## Cauchy violation from a volume-dependent energy

### Premises and conventions

Consider a cubic Bravais crystal of $N$ atoms of mass $M$ in a periodic box. The volume per atom is $V$, its equilibrium value is $V_0$, and the box volume is $NV$. The static energy per atom is

$$
E = U(V) + \frac12\sum_{\mathbf R\neq 0}\varphi(|\mathbf R|) .
$$

The premises are as follows.

1. $U$ is a twice differentiable function of the total volume, expressed through $V$.
2. The central pair potential $\varphi(r)$ does not depend on $V$, is twice continuously differentiable and has finite range.
3. The total pressure vanishes at $V=V_0$.
4. Atoms move classically about their lattice sites in the harmonic approximation.

Primes on $U$ are derivatives with respect to $V$, taken at $V_0$. Primes on $\varphi$ are derivatives with respect to $r$, taken at $r=R=|\mathbf R|$. Repeated Cartesian indices are summed. Pressure is positive in compression. The volume term has the pressure and bulk modulus

$$
P_v=-U',\qquad B_v=V_0U'' .
$$

The aim is to find $C_{12}-C_{44}$ in two ways: from the energy of a homogeneous strain, and from the long-wave limit of the phonons. When $U''\neq0$ the two answers differ, and the difference can be traced to one term.

### Strain and the meaning of the elastic constants

A homogeneous deformation $\mathbf R\to F\mathbf R$ has the Lagrangian strain $\eta=\frac12(F^{T}F-1)$. In Voigt notation $\eta_1=\eta_{11}$, $\eta_2=\eta_{22}$ and $\eta_4=2\eta_{23}$. The elastic constants are

$$
C_{\alpha\beta}=\frac1{V_0}\left.\frac{\partial^2E}{\partial\eta_\alpha\,\partial\eta_\beta}\right|_{\eta=0}.
$$

Every site of a Bravais lattice is an inversion centre, also after a homogeneous deformation. The forces from $\mathbf R$ and $-\mathbf R$ therefore cancel, and no internal displacement has to be added to the strain.

At zero total pressure the same constants follow from the infinitesimal strain $\varepsilon$. For a symmetric deformation $F=1+\varepsilon$ one has $\eta=\varepsilon+\frac12\varepsilon^2$. The quadratic part of $\eta$ could alter the second-order energy through the first derivative of $E$, but this derivative vanishes at zero stress.

### The pressure balance

The squared length of a lattice vector becomes

$$
r^2=R^2+2\eta_{ij}R_iR_j .
$$

To first order, $r-R=\eta_{ij}R_iR_j/R$, and the volume changes by $V_0\,\mathrm{tr}\,\eta$. Hence

$$
E^{(1)}=V_0U'\,\mathrm{tr}\,\eta+\frac12\sum_{\mathbf R}\frac{\varphi'}{R}R_iR_j\,\eta_{ij}.
$$

Cubic symmetry allows $R_iR_j$ to be replaced by $\frac13R^2\delta_{ij}$ in the sum. With

$$
P_p=-\frac1{6V_0}\sum_{\mathbf R}R\,\varphi'
$$

this gives $E^{(1)}=-V_0(P_v+P_p)\,\mathrm{tr}\,\eta$. Zero total pressure thus means

$$
P_p=-P_v .
$$

The two contributions need not vanish separately.

### Homogeneous strain: the pair sum

Treat $\varphi$ as a function of $r^2$. Since $d/d(r^2)=(1/2r)\,d/dr$,

$$
\frac{d^2\varphi}{d(r^2)^2}=\frac1{4r^2}\left(\varphi''-\frac{\varphi'}r\right).
$$

The quantity $r^2$ is linear in $\eta$, so there is no term from its second derivative. The pair contribution to the elastic constants is

$$
S_{ijkl}=\frac1{2V_0}\sum_{\mathbf R}\left(\varphi''-\frac{\varphi'}R\right)\frac{R_iR_jR_kR_l}{R^2}.
$$

This tensor is symmetric under every permutation of its indices. In a cubic crystal it has two independent values, $S_{11}=S_{1111}$ and $S_{12}=S_{1122}$. Permutation symmetry gives $S_{2323}=S_{2233}=S_{12}$. The pair sum therefore contributes equally to $C_{12}$ and $C_{44}$ when the derivatives are taken with respect to $\eta$.

### Homogeneous strain: the volume term

The deformed volume is $V=V_0\sqrt{\det(1+2\eta)}$. From $\ln\det=\mathrm{tr}\ln$,

$$
\ln\frac V{V_0}=\frac12\,\mathrm{tr}\ln(1+2\eta)=\mathrm{tr}\,\eta-\mathrm{tr}\,\eta^2+\dots
$$

Exponentiation to second order gives

$$
\frac V{V_0}=1+\mathrm{tr}\,\eta+\frac12(\mathrm{tr}\,\eta)^2-\mathrm{tr}\,\eta^2+\dots
$$

The second-order part of $U(V)$, divided by $V_0$, is consequently

$$
\frac{U^{(2)}}{V_0}=U'\left[\frac12(\mathrm{tr}\,\eta)^2-\mathrm{tr}\,\eta^2\right]+\frac12V_0U''(\mathrm{tr}\,\eta)^2 .
$$

Three strains determine the three constants.

- For $\eta_1$ alone, the bracket is $-\frac12\eta_1^2$. The contribution to $C_{11}$ is $V_0U''-U'=B_v+P_v$.
- For $\eta_1$ and $\eta_2$ together, the mixed term comes from $(\mathrm{tr}\,\eta)^2$. The contribution to $C_{12}$ is $V_0U''+U'=B_v-P_v$.
- For $\eta_4$ alone, $\mathrm{tr}\,\eta=0$ and $\mathrm{tr}\,\eta^2=2\eta_{23}^2=\frac12\eta_4^2$. The contribution to $C_{44}$ is $-U'=P_v$.

Adding the pair sum gives

$$
\begin{aligned}
C_{11}&=S_{11}+P_v+B_v,\\
C_{12}&=S_{12}-P_v+B_v,\\
C_{44}&=S_{12}+P_v .
\end{aligned}
$$

The pair term $S_{12}$ cancels in the difference:

$$
\boxed{C_{12}-C_{44}=V_0U''+2U'=B_v-2P_v}
$$

The Cauchy relation $C_{12}=C_{44}$ holds for this energy if and only if $B_v=2P_v$. In particular it holds when $U$ is constant.

### The long-wave limit of the pair dynamical matrix

Now displace the atoms by $\mathbf u(\mathbf R)$, periodic in the fixed box. The volume of the box does not change, so $U(V)$ contributes no force at any nonzero wavevector $\mathbf q$. The forces come from the pair Hessian

$$
\varphi_{ij}(\mathbf R)=\frac{\partial^2\varphi}{\partial R_i\partial R_j}
=\left(\varphi''-\frac{\varphi'}R\right)\frac{R_iR_j}{R^2}+\frac{\varphi'}R\,\delta_{ij}.
$$

For a plane wave with polarisation $\mathbf e$ and angular frequency $\omega$, the linear equation of motion is

$$
M\omega^2e_i=\sum_{\mathbf R}\varphi_{ij}(\mathbf R)\,[1-\cos(\mathbf q\cdot\mathbf R)]\,e_j .
$$

The sine terms have cancelled between $\mathbf R$ and $-\mathbf R$. As $\mathbf q\to0$, the bracket tends to $\frac12(\mathbf q\cdot\mathbf R)^2$. The finite range of $\varphi$ permits the limit to be taken term by term. Division by $V_0$, with mass density $\rho=M/V_0$, yields

$$
\rho\omega^2e_i=\Lambda_{ij}e_j,\qquad
\Lambda_{ij}=S_{ijkl}q_kq_l+T\,q^2\delta_{ij},
$$

where cubic symmetry has been used in

$$
\frac1{2V_0}\sum_{\mathbf R}\frac{\varphi'}R R_kR_l=T\delta_{kl},\qquad
T=\frac1{6V_0}\sum_{\mathbf R}R\,\varphi'=-P_p=P_v .
$$

The last equality is the pressure balance.

The elastic continuum for comparison is at zero total stress. Its energy density is quadratic in $\varepsilon$, and its wave equation has the matrix elements

$$
\Lambda_{11}=C_{11}q_1^2+C_{44}(q_2^2+q_3^2),\qquad
\Lambda_{12}=(C_{12}+C_{44})q_1q_2 .
$$

Let $C^{w}$ denote constants read from the pair waves through these formulas. The pair matrix has

$$
\begin{aligned}
\Lambda_{11}&=(S_{11}+P_v)q_1^2+(S_{12}+P_v)(q_2^2+q_3^2),\\
\Lambda_{12}&=2S_{12}\,q_1q_2 .
\end{aligned}
$$

The factor 2 arises because $kl=12$ and $kl=21$ both occur in the sum. Comparison of coefficients gives

$$
C^{w}_{11}=S_{11}+P_v,\qquad
C^{w}_{44}=S_{12}+P_v,\qquad
C^{w}_{12}=S_{12}-P_v ,
$$

and therefore

$$
\boxed{C^{w}_{12}-C^{w}_{44}=-2P_v}
$$

The pressure part of the Cauchy violation is present in the pair waves, although $U$ exerts no force in them. It enters through the pair stress that balances $P_v$ at equilibrium. The curvature part $B_v$ is missing.

### Where the missing term belongs

The two sets of constants satisfy

$$
C_{11}-C^{w}_{11}=C_{12}-C^{w}_{12}=B_v,\qquad C_{44}=C^{w}_{44}.
$$

Both shear constants, $C_{44}$ and $\frac12(C_{11}-C_{12})$, agree. A uniform strain $\varepsilon_{ij}=\varepsilon\delta_{ij}$ has energy density $\frac12(3C_{11}+6C_{12})\varepsilon^2$, which must equal $\frac12B(3\varepsilon)^2$. Thus $B=\frac13(C_{11}+2C_{12})$, and the value formed from the pair waves differs from it by $B_v$.

The cause is that $U$ depends on the total volume, whereas a periodic wave with a longitudinal component, $\mathbf q\cdot\mathbf e\neq0$, compresses some regions and dilates others. To see this, replace the global term in the long-wave limit by a local one,

$$
E_{\rm loc}=\frac1{V_0}\int U(V_0J)\,d^3R,\qquad
J=\det\left(\delta_{ij}+\frac{\partial u_i}{\partial R_j}\right).
$$

For a homogeneous deformation, $J=V/V_0$ and the local term equals the global one. For a periodic displacement, write $\partial_i=\partial/\partial R_i$ and expand:

$$
J-1=\partial_iu_i+\frac12\left[(\partial_iu_i)^2-\partial_iu_j\,\partial_ju_i\right]+\dots
$$

The linear term integrates to zero by periodicity. Two integrations by parts show that the two quadratic terms have equal integrals, so they cancel. The term in $U'$ hence vanishes to second order, and

$$
E^{(2)}_{\rm loc}=\frac12B_v\int(\partial_iu_i)^2\,d^3R .
$$

This energy adds $B_vq_iq_j$ to $\Lambda_{ij}$. It raises the coefficients $C^w_{11}$ and $C^w_{12}+C^w_{44}$ by $B_v$ and leaves $C^w_{44}$ unchanged. The resulting constants are those of homogeneous strain, including $C_{12}-C_{44}=B_v-2P_v$.

### Numerical illustration: a model wiring metal

Take a model wiring metal with a face-centred cubic lattice and an assumed cubic lattice parameter $a=$ 4.0 Å. Its volume per atom is $V_0=a^3/4=$ 16.0 Å$^3$. Let the volume energy have the assumed form

$$
U(V)=A\left(\frac{V_0}V\right)^{2/3}-D\left(\frac{V_0}V\right)^{1/3},
$$

with assumed parameters $A=$ 6 eV and $D=$ 9 eV. Differentiation at $V_0$ gives

$$
P_v=\frac{2A-D}{3V_0},\qquad B_v=\frac{10A-4D}{9V_0},
$$

so that $P_v=$ 10.0 GPa and $B_v=$ 26.7 GPa. The predicted violation is

$$
C_{12}-C_{44}=B_v-2P_v=\frac{2(D-A)}{9V_0},
$$

which is 6.68 GPa.

For the individual constants, let $\varphi$ act between the 12 nearest neighbours at $r_0=a/\sqrt2$, with an assumed curvature $\varphi''(r_0)=$ 1.2 eV/Å$^2$. The pressure balance reads $2r_0\varphi'(r_0)/V_0=P_v$. It fixes the slope at $\varphi'(r_0)=V_0P_v/(2r_0)=$ 0.177 eV/Å.

The neighbours are the permutations of $(a/2)(\pm1,\pm1,0)$. They give $\sum R_1^2R_2^2=a^4/4$ and $\sum R_1^4=a^4/2$, whence

$$
S_{12}=\frac1a\left(\varphi''-\frac{\varphi'}{r_0}\right),\qquad S_{11}=2S_{12}.
$$

Here $S_{12}=$ 45.6 GPa. The two routes yield the following values, all in GPa.

| Quantity | Homogeneous strain | Pair waves |
|---|---:|---:|
| $C_{11}$ | 128 | 101 |
| $C_{12}$ | 62.3 | 35.5 |
| $C_{44}$ | 55.6 | 55.6 |
| $C_{12}-C_{44}$ | 6.68 | −20.0 |
| $\frac13(C_{11}+2C_{12})$ | 84.1 | 57.4 |

In this model the omission of $B_v$ reverses the sign of the Cauchy violation, while $C_{44}$ is the same in both columns.

The two lines for $C_{12}-C_{44}$ have opposite signs between $D=$ 6 eV, where homogeneous strain satisfies the Cauchy relation, and $D=$ 12 eV, where the pair waves do. Here $D$ is varied at fixed $A=$ 6 eV and $a=$ 4.0 Å, with the pair slope following from the pressure balance. The vertical distance between the lines is the missing term $B_v$, which shrinks as $D$ grows.

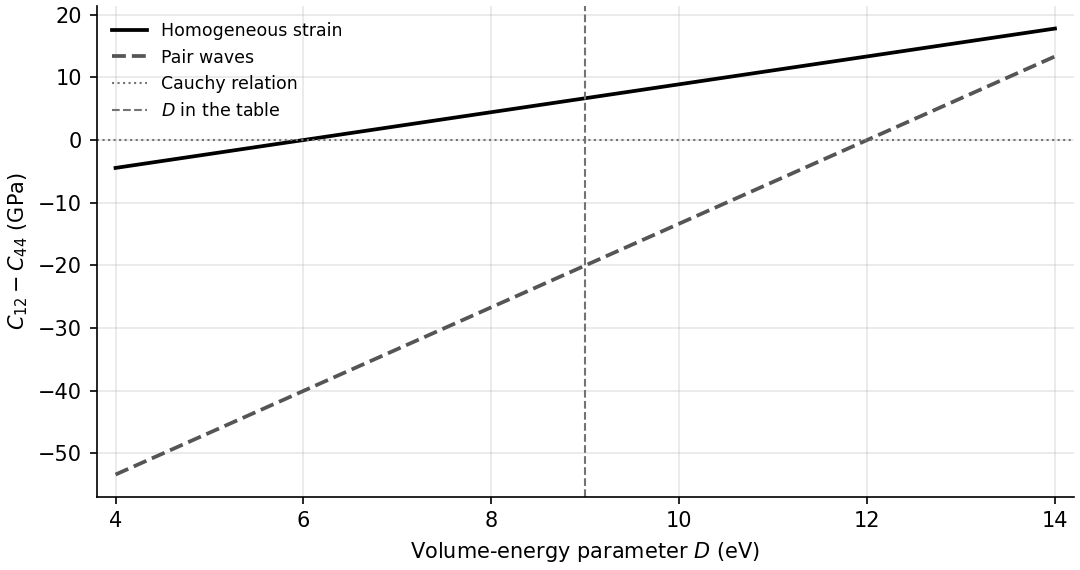

